\textbf{Student:} A fraction $x$ of the sites around an excited ion carries an acceptor, and an acceptor on site $l$ takes the excitation at a rate $W_l$. The mean extra decay rate is then $x\sum_l W_l$. Why can't I add that to the intrinsic rate and write down one exponential?

\textbf{Lecturer:} Because different excited ions have different neighbours, and the light from the crystal is the mean of their exponentials. We shall derive that mean, and your rate will come out as its initial slope. First let us define the process. In cross relaxation an excited ion, the donor, drops from the emitting level to an intermediate level, while an ion of the same kind, the acceptor, rises from its ground level to an intermediate level. Neither ion is left in the emitting level. Every unexcited dopant is a possible acceptor, so the acceptor fraction is the dopant fraction $x$. I take four premises.
\begin{enumerate}
\item The sites open to the dopant form a fixed, infinite, three-dimensional Bravais lattice with $\rho$ sites per unit volume. Each site holds a dopant with probability $x$, where $0<x<1$, independently of all other sites.
\item A pulse at $t=0$ excites dopants without regard to their surroundings. We work in the limit of weak excitation, in which every dopant that a donor interacts with is in its ground level.
\item An isolated donor decays at the rate $1/\tau$, whose radiative part is the same for all donors. An acceptor on site $l$ adds a constant rate $W_l\ge 0$, fixed by its position relative to the donor and unaffected by the other acceptors. Transfer is incoherent and irreversible, and the sum of all $W_l$ is finite and positive.
\item The excitation stays on its donor until it decays or is quenched. It does not migrate to the emitting level of another dopant.
\end{enumerate}

\textbf{Student:} I object to the last one. The ions are identical, so nothing in the first three premises forbids the excitation to hop.

\textbf{Lecturer:} That is why it is a separate premise. It makes each excitation see one fixed set of neighbours throughout its life, and all our results are statements about that case. Put the donor at the origin, and let $l$ run over all the other sites, at distances $r_l$. Write $n_l=1$ if site $l$ holds a dopant and $n_l=0$ if it does not. Angular brackets will denote the average over these occupations.

\textbf{Student:} You have just put a dopant at the origin. Doesn't that bias the occupation of the sites near it?

\textbf{Lecturer:} By premise 1 the occupations are independent, so knowing one of them leaves the probabilities of the others unchanged. By premise 2 the pulse does not select special surroundings. Hence $n_l=1$ has probability $x$ for a freshly excited donor. For one given pattern of occupations, premises 3 and 4 say that the probability $P$ of still being excited obeys
\begin{equation}
\frac{dP}{dt}=-\left(\frac{1}{\tau}+K\right)P,\qquad K=\sum_l n_lW_l .
\label{eq:rate}
\end{equation}
The total transfer rate $K$ is constant in time, so with $P(0)=1$ the solution is $P=e^{-t/\tau}e^{-Kt}$. Each surviving donor radiates at the same rate, so the intensity, normalised to one at $t=0$, is the average of $P$:
\begin{equation}
I(t)=e^{-t/\tau}f(t),\qquad f(t)=\left\langle e^{-Kt}\right\rangle .
\label{eq:def}
\end{equation}
I call $f$ the survival function against transfer. Your proposal was to replace it by $e^{-\langle K\rangle t}$.

\textbf{Student:} Mine can at least be evaluated. Yours is a sum over infinitely many patterns.

\textbf{Lecturer:} Begin with the first $N$ sites, and call their contribution to the rate $K_N$. By independence, the probability of a pattern is the product of the factors $x^{n_l}(1-x)^{1-n_l}$. The exponential of a sum is a product over the same sites. Therefore
\begin{equation}
\begin{aligned}
\left\langle e^{-K_Nt}\right\rangle
&=\sum_{n_1=0}^{1}\cdots\sum_{n_N=0}^{1}\;\prod_{l=1}^{N}x^{n_l}(1-x)^{1-n_l}e^{-n_lW_lt}\\
&=\prod_{l=1}^{N}\;\sum_{n=0}^{1}x^{n}(1-x)^{1-n}e^{-nW_lt}\\
&=\prod_{l=1}^{N}\left[1-x+xe^{-W_lt}\right].
\end{aligned}
\label{eq:finite}
\end{equation}
The second line is the distributive law: multiplying out the product gives each pattern once. In the last line, $1-x$ belongs to an empty site and $xe^{-W_lt}$ to an occupied one.

\textbf{Student:} But the acceptors compete for a single excitation. If one takes it, the others cannot. How can they give independent factors?

\textbf{Lecturer:} The competition is already in Eq.~\eqref{eq:rate}. The probability that site $l$ takes the excitation during $dt$ is $n_lW_lP\,dt$, and it depends on all the other acceptors through $P$. Survival is the event that none of them has acted, and its probability factorises because the rates add. For two sites, Eq.~\eqref{eq:finite} multiplies out to
\begin{equation}
(1-x)^2+x(1-x)\left(e^{-W_1t}+e^{-W_2t}\right)+x^2e^{-(W_1+W_2)t}.
\end{equation}
The last term describes two acceptors competing, with the summed rate and the weight $x^2$.

\textbf{Student:} And you may simply let $N$ go to infinity?

\textbf{Lecturer:} We can bound what the remaining sites do. The mean $\langle K\rangle=x\sum_lW_l$ is finite, so $K$ is finite with probability one. For $0\le a\le b$ we have $0\le e^{-a}-e^{-b}\le b-a$, because the slope of $e^{-a}$ has magnitude at most one there. Put $a=K_Nt$ and $b=Kt$, and average:
\begin{equation}
0\le\left\langle e^{-K_Nt}\right\rangle-f(t)\le xt\sum_{l>N}W_l .
\end{equation}
The right side is the tail of a convergent series and tends to zero. So the product converges to $f$, and
\begin{equation}
\boxed{\,I(t)=e^{-t/\tau}\prod_l\left[1-x+xe^{-W_lt}\right].}
\label{eq:main}
\end{equation}
No expansion in $x$ or $t$ was made, and no distance law was used: under the four premises this is the exact decay. For $x\to0$ it reduces to $e^{-t/\tau}$. For $x\to1$ every donor has the same surroundings, and it reduces to one exponential with the rate $1/\tau+\sum_lW_l$.

\textbf{Student:} So my exponential is right at both ends. You promised that it also gives the initial slope in between.

\textbf{Lecturer:} Define the transfer exponent and two lattice sums,
\begin{equation}
\Phi(t)=-\ln f(t)=-\sum_l\ln\left[1-x+xe^{-W_lt}\right],
\label{eq:phi}
\end{equation}
\begin{equation}
S_1=\sum_lW_l,\qquad S_2=\sum_lW_l^2\le W_{\max}S_1 ,
\end{equation}
where $W_{\max}$ is the largest of the rates. The instantaneous extra decay rate is $k=d\Phi/dt$. Differentiating term by term gives
\begin{equation}
k(t)=\sum_lW_l\,p_l(t),\qquad p_l(t)=\frac{xe^{-W_lt}}{1-x+xe^{-W_lt}} .
\label{eq:k}
\end{equation}
Since $0<p_l\le x$, the terms are bounded by $xW_l$. The series therefore converges uniformly by the Weierstrass test, which justifies the differentiation. At $t=0$ every $p_l$ equals $x$, so
\begin{equation}
k(0)=xS_1=x\sum_lW_l .
\label{eq:k0}
\end{equation}
The initial extra rate is linear in $x$ over the whole range of concentration.

\textbf{Student:} That is suspicious. At high concentration many donors have two or three close acceptors. Where did the terms in $x^2$ go?

\textbf{Lecturer:} The initial rate is the mean of a sum, and the mean of a sum is the sum of the means, however many acceptors are present together. The terms in $x^2$ enter at the next order in time. Differentiate $p_l$ by the quotient rule to get $dp_l/dt=-W_lp_l(1-p_l)$. Then
\begin{equation}
\frac{dk}{dt}=-\sum_lW_l^2\,p_l(1-p_l)<0 ,
\label{eq:dk}
\end{equation}
where the terms are bounded in magnitude by $xW_l^2$, so that this series too converges uniformly. Its value at $t=0$ supplies the second Taylor coefficient:
\begin{equation}
\Phi(t)=xS_1t-\tfrac12\,x(1-x)S_2t^2+O(t^3).
\end{equation}
Each $n_l$ has the variance $x(1-x)$, so $x(1-x)S_2$ is the variance of $K$. Your exponential leaves out the spread of rates among the donors.

\textbf{Student:} Every donor has a constant rate, and yet you say that the rate falls with time. No ion has moved. What is changing?

\textbf{Lecturer:} The set of donors that are still excited. Ask for the probability that site $l$ is occupied, given that the donor has survived to time $t$. An occupied site has prior probability $x$ and contributes the factor $e^{-W_lt}$ to survival. An empty site has prior probability $1-x$ and contributes the factor one. All other factors are common to the two cases and cancel in Bayes' theorem, which leaves the $p_l(t)$ of Eq.~\eqref{eq:k}. The survivors have fewer acceptors on the strongly coupled sites than the original population had, and $k(t)$ is their mean transfer rate.

\textbf{Student:} Then for how long may I use my exponential?

\textbf{Lecturer:} Since $p_l(1-p_l)\le x$, Eq.~\eqref{eq:dk} gives $-xS_2\le dk/dt<0$. Integrate twice from zero, with $k(0)=xS_1$ and $\Phi(0)=0$:
\begin{equation}
0\le xS_1t-\Phi(t)\le\tfrac12\,xS_2t^2\le\tfrac12\,(W_{\max}t)\,xS_1t .
\label{eq:bound}
\end{equation}
So your exponential never lies above the true decay, and its exponent is too large by at most the fraction $W_{\max}t/2$ of itself. It holds for $W_{\max}t\ll1$, a condition that does not contain $x$.

\textbf{Student:} Now the other end. The F\"orster law has $\sqrt t$ in the exponent. I see no square root in your product.

\textbf{Lecturer:} It comes from a fifth premise, the distance law. Take dipole--dipole transfer with no dependence on direction,
\begin{equation}
W_l=\frac{C}{r_l^6}=W_{\mathrm{nn}}\left(\frac{d}{r_l}\right)^6 .
\label{eq:dipole}
\end{equation}
Here $C$ is a constant, $d$ is the nearest-neighbour distance, and $W_{\mathrm{nn}}=C/d^6$ is the nearest-neighbour rate, which is now $W_{\max}$. The number of sites within a radius grows as its cube, so $S_1$ converges, as premise 3 requires. Define the length
\begin{equation}
R(t)=(Ct)^{1/6}=d\,(W_{\mathrm{nn}}t)^{1/6},
\label{eq:R}
\end{equation}
so that $W_lt=(R/r_l)^6$. Equation~\eqref{eq:phi} becomes
\begin{equation}
\Phi(t)=\sum_l h(r_l/R),\qquad h(u)=-\ln\left[1-x+xe^{-1/u^6}\right].
\label{eq:h}
\end{equation}
For $u\to0$ the function $h$ tends to the constant $h(0)=-\ln(1-x)$, and for large $u$ it falls as $x/u^6$. Each site well inside the radius $R$ thus contributes the same amount. The number of those sites is proportional to $R^3=\sqrt{Ct}$, and there is your square root.

\textbf{Student:} Now you will replace the sum by an integral and throw away the lattice that you took such care to keep.

\textbf{Lecturer:} I shall keep the difference and show that it tends to zero. Add the origin to the sum in Eq.~\eqref{eq:h}, and subtract its contribution $h(0)$ again. The completed sum runs over a whole Bravais lattice, so we can use the Poisson summation formula:
\begin{equation}
\Phi(t)=\rho R^3\sum_{\mathbf G}\hat h(GR)+\ln(1-x),\qquad
\hat h(q)=\int h(|\mathbf u|)\,e^{-i\mathbf q\cdot\mathbf u}\,d^3u .
\label{eq:poisson}
\end{equation}
The $\mathbf G$ are the reciprocal lattice vectors, defined by $e^{i\mathbf G\cdot\mathbf r_l}=1$ for all $l$, and $G=|\mathbf G|$. The formula holds for a continuous function if both the function and its transform fall off faster than the inverse cube by some positive power.

Our $h$ falls as $u^{-6}$. It is also infinitely differentiable in three dimensions: the argument of the logarithm is at least $1-x$, and all derivatives of $e^{-1/u^6}$ vanish at the origin. At large $u$ it is a power series in $u^{-6}$, so its derivatives fall at least as fast as $u^{-6}$ and are integrable. Four integrations by parts then give
\begin{equation}
|\hat h(q)|\le\frac{B}{q^4},\qquad B=\int\left|\nabla^2\nabla^2h\right|d^3u ,
\end{equation}
where $B$ depends on $x$ and not on $t$. This establishes the condition on the transform. It also bounds the sum $\varepsilon(t)$ of all terms with $\mathbf G\ne0$ in Eq.~\eqref{eq:poisson}:
\begin{equation}
|\varepsilon(t)|\le\frac{\rho B}{R}\sum_{\mathbf G\ne0}\frac{1}{G^4}.
\label{eq:eps}
\end{equation}
The last sum converges in three dimensions, so $\varepsilon\to0$ as $R$ grows. What remains is the term $\mathbf G=0$, which is the integral you expected.

\textbf{Student:} That integral still contains a logarithm. Do you have to assume small $x$ to do it?

\textbf{Lecturer:} No. Integrate by parts in $u$. The boundary term $u^3h(u)$ vanishes at both ends. Then substitute $w=u^{-6}$, so that $u^3=w^{-1/2}$ and the limits are exchanged:
\begin{equation}
\begin{aligned}
\hat h(0)&=4\pi\int_0^\infty u^2h\,du=-\frac{4\pi}{3}\int_0^\infty u^3\,\frac{dh}{du}\,du\\
&=\frac{4\pi}{3}\int_0^\infty w^{-1/2}\,\frac{xe^{-w}}{1-x+xe^{-w}}\,dw=\frac{4\pi^{3/2}}{3}\,g(x).
\end{aligned}
\end{equation}
The last equality defines
\begin{equation}
g(x)=\frac{1}{\sqrt\pi}\int_0^\infty\frac{x\,w^{-1/2}e^{-w}}{1-x\,(1-e^{-w})}\,dw .
\label{eq:g}
\end{equation}
With $R^3=\sqrt{Ct}$, Eq.~\eqref{eq:poisson} now reads
\begin{equation}
\Phi(t)=\gamma\sqrt t+\ln(1-x)+\varepsilon(t),\qquad
\gamma=\frac{4\pi^{3/2}}{3}\,\rho\sqrt C\,g(x).
\label{eq:long}
\end{equation}
At long times, therefore,
\begin{equation}
I(t)\simeq\frac{1}{1-x}\exp\left(-\frac{t}{\tau}-\gamma\sqrt t\right),
\label{eq:asym}
\end{equation}
in the sense that the ratio of the two sides tends to one.

\textbf{Student:} That is not the F\"orster law as I know it. Its coefficient is proportional to the acceptor density $\rho x$, and it has no prefactor.

\textbf{Lecturer:} Yours is the dilute limit of this one. The denominator in Eq.~\eqref{eq:g} lies between $1-x$ and one, and $\int_0^\infty w^{-1/2}e^{-mw}dw=\sqrt{\pi/m}$ for $m>0$. The case $m=1$ gives two bounds. Expanding the denominator as a geometric series and using $m=2$ as well gives the first correction:
\begin{equation}
x\le g(x)\le\frac{x}{1-x},\qquad
g(x)=x+\left(1-\frac{1}{\sqrt2}\right)x^2+O(x^3).
\label{eq:gsmall}
\end{equation}
Now let $x\to0$ and $t\to\infty$ with $x\sqrt t$ fixed. The prefactor tends to one, $g/x$ tends to one, and $\varepsilon$ still vanishes, because $h$ and hence $B$ are of order $x$. We obtain the F\"orster law
\begin{equation}
f(t)\to\exp\left(-\frac{4\pi^{3/2}}{3}\,\rho x\sqrt{Ct}\right).
\end{equation}
At finite $x$ the square root survives, but its coefficient contains $g(x)$ in place of $x$.

\textbf{Student:} Two things still bother me. Equation~\eqref{eq:asym} starts above one, with an infinite slope. And at $x=1$ you found a single exponential, with no square root at any time.

\textbf{Lecturer:} Equation~\eqref{eq:asym} is a limit for large $R$, and the bound \eqref{eq:eps} diverges as $t\to0$. The integral admits acceptors at arbitrarily small distances, with arbitrarily large rates, and that produces the infinite slope. On the lattice no rate exceeds $W_{\mathrm{nn}}$, and the slope is the finite one of Eq.~\eqref{eq:k0}. The prefactor removes the factor $1-x$ that the completed sum assigns to the donor's own site, where no acceptor can sit.

As for $x=1$, we took $t\to\infty$ at fixed $x<1$. The proof needed the argument of the logarithm to stay away from zero. At $x=1$ the function $h$ becomes $u^{-6}$, which is not integrable at the origin, so the step to Eq.~\eqref{eq:poisson} is not available and there is no contradiction.

\textbf{Student:} Where does one law give way to the other? I would guess at the initial decay time $1/(xS_1)$, which grows as I dilute the crystal.

\textbf{Lecturer:} Define the crossover time $t_*$ as the time at which the two leading exponents are equal, $xS_1t_*=\gamma\sqrt{t_*}$. Write $S_1=AW_{\mathrm{nn}}$, with the purely geometrical number
\begin{equation}
A=\sum_l\left(\frac{d}{r_l}\right)^6 .
\label{eq:A}
\end{equation}
Then $t_*=(\gamma/xS_1)^2$, and inserting $\sqrt C=d^3\sqrt{W_{\mathrm{nn}}}$ gives
\begin{equation}
t_*=\frac{1}{W_{\mathrm{nn}}}\left[\frac{4\pi^{3/2}\rho d^3}{3A}\,\frac{g(x)}{x}\right]^2 .
\label{eq:cross}
\end{equation}
The concentration enters through $g/x$, which by Eq.~\eqref{eq:gsmall} lies between $1$ and $1/(1-x)$. In a dilute crystal $t_*$ is therefore $1/W_{\mathrm{nn}}$ times a number fixed by the lattice. By Eq.~\eqref{eq:R}, $1/W_{\mathrm{nn}}$ is the time at which $R$ reaches the nearest neighbours. Dilution shrinks the exponent $xS_1t_*$ reached at the crossover, while the time itself tends to a constant, so your guess has the wrong dependence on $x$.

\textbf{Student:} Suppose I care about the total light and not the shape. Can I at least get the quenching from the initial rate?

\textbf{Lecturer:} You get a bound. The radiative rate is the same for all donors, so the quantum yield relative to that of an isolated ion is
\begin{equation}
Y=\frac1\tau\int_0^\infty I(t)\,dt=\left\langle\frac{1}{1+K\tau}\right\rangle
\ge\frac{1}{1+xS_1\tau}.
\label{eq:yield}
\end{equation}
The second form follows by integrating Eq.~\eqref{eq:def} before averaging. The inequality follows from $\Phi\le xS_1t$ in Eq.~\eqref{eq:bound}.

The difference shows up already at first order in $x$. Write each factor of the product as $1-x(1-e^{-W_lt})$ and multiply out. This gives $f=1-x\sum_l(1-e^{-W_lt})$ with a remainder between zero and $(xS_1t)^2/2$, by the Bonferroni inequalities and $1-e^{-W_lt}\le W_lt$. Integrating with the weight $e^{-t/\tau}/\tau$, we find
\begin{equation}
Y=1-x\sum_l\frac{W_l\tau}{1+W_l\tau}+O(x^2).
\end{equation}
Your single exponential would put $W_l\tau$ in place of each fraction. A close acceptor adds its whole rate to the initial slope, however large that rate is. Its term in the loss of yield stays below one, because it cannot remove more than the one excitation.

\textbf{Student:} Show me the sizes for the $^3P_0$ level of Pr$^{3+}$ in LaF$_3$.

\textbf{Lecturer:} We take a model of that system, obeying our five premises. The sites stand for the lanthanum sites, the dopant for Pr$^{3+}$, and the emitting level for $^3P_0$. I assume a simple cubic lattice with an assumed spacing $d=0.4$~nm, an assumed lifetime $\tau=50\ \mu\mathrm{s}$ and an assumed nearest-neighbour cross-relaxation rate $W_{\mathrm{nn}}=1\ \mu\mathrm{s}^{-1}$. The geometry and the rates are assumptions, so the numbers that follow belong to the model and not to the real crystal. Let the dopant fraction be $x=0.05$.

For this lattice $\rho d^3=1$, and the sites lie at $d\,(i,j,m)$ with integer coordinates. The sum \eqref{eq:A} of $(i^2+j^2+m^2)^{-3}$ over all sites but the origin is $A=8.4019$. The initial extra rate \eqref{eq:k0} is
\begin{equation}
k(0)=xAW_{\mathrm{nn}}=0.420\ \mu\mathrm{s}^{-1},
\end{equation}
which is $21.0$ times the intrinsic rate. The integral \eqref{eq:g} gives $g=0.05075$, and Eq.~\eqref{eq:long} gives $\gamma^2=0.142\ \mu\mathrm{s}^{-1}$. The crossover \eqref{eq:cross} falls at $t_*=0.805\ \mu\mathrm{s}$. That is $0.805/W_{\mathrm{nn}}$, against $0.781/W_{\mathrm{nn}}$ in the dilute limit.

\textbf{Student:} To check those two laws you need the infinite product itself. How do you evaluate it without using either of them?

\textbf{Lecturer:} Keep the full logarithms of Eq.~\eqref{eq:phi} for all sites whose three coordinates lie between $-5$ and $5$. For the sites outside that cube use the linear term $xW_lt$, with a controlled error. Their rates add up to $S_{\mathrm{out}}$, which is $S_1$ minus the sum inside the cube, and none exceeds $W_{\mathrm{out}}=W_{\mathrm{nn}}/6^6$. Equation~\eqref{eq:bound} holds for any subset of sites, so the error in $\Phi$ is at most
\begin{equation}
\delta(t)=\tfrac12\,xW_{\mathrm{out}}S_{\mathrm{out}}t^2 .
\end{equation}
At the latest time in the following table this is $7.9 \times 10^{-5}$. The intensity in the last column is $I=e^{-t/\tau-\Phi}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ ($\mu$s) & $xS_1t$ & $\Phi$ (lattice) & $\gamma\sqrt t+\ln(1-x)$ & $I(t)$\\
\hline
$0.01$ & $0.004201$ & $0.004186$ & $-0.01361$ & $0.996$\\
$0.1$ & $0.04201$ & $0.04058$ & $0.06787$ & $0.958$\\
$1$ & $0.4201$ & $0.3082$ & $0.3255$ & $0.720$\\
$10$ & $4.201$ & $1.163$ & $1.140$ & $0.256$\\
$100$ & $42.01$ & $3.691$ & $3.717$ & $0.00337$\\
\hline
\end{tabular}
\end{center}

In the first row the linear law exceeds the lattice exponent by $0.35$\%, while the long-time form has the wrong sign. In the last row the long-time form differs from the lattice exponent by $0.69$\%, while the linear law is too large by a factor of $11.4$.

The plot below shows the lattice exponent and its two limiting laws on logarithmic axes, for $x=0.05$ and $W_{\mathrm{nn}}=1\ \mu\mathrm{s}^{-1}$. The exponent starts along the line $xS_1t$ and bends away below it around $t_*=0.805\ \mu\mathrm{s}$, where that line crosses the leading term $\gamma\sqrt t$. At later times it stays close to $\gamma\sqrt t+\ln(1-x)$, while the linear law lies ever farther above it.

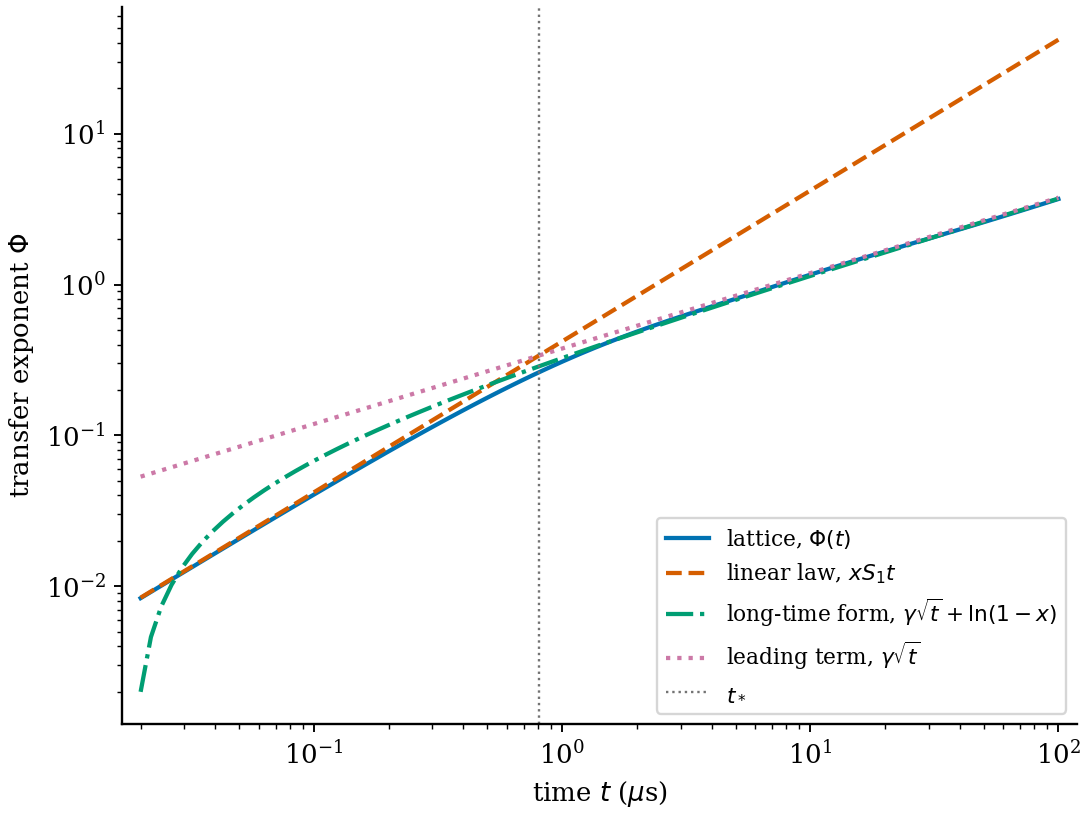

\textbf{Student:} And how far off would my single exponential have been for the yield?

\textbf{Lecturer:} Integrating the lattice decay in Eq.~\eqref{eq:yield} gives $Y=0.178$. The error in $f$ is at most $\delta(t)$, so the treatment of the outer sites changes $Y$ by at most $xW_{\mathrm{out}}S_{\mathrm{out}}\tau^2=4.0 \times 10^{-5}$. Your exponential gives the lower bound $0.0454$, too small by a factor of $3.9$. In this model the six nearest sites supply the fraction $6/A=0.714$ of the initial extra rate, yet a fraction $(1-x)^6=0.735$ of the donors has no acceptor on any of them. The single exponential charges that part of the rate to every donor, whereas the product \eqref{eq:main} charges it to the donors that have such a neighbour.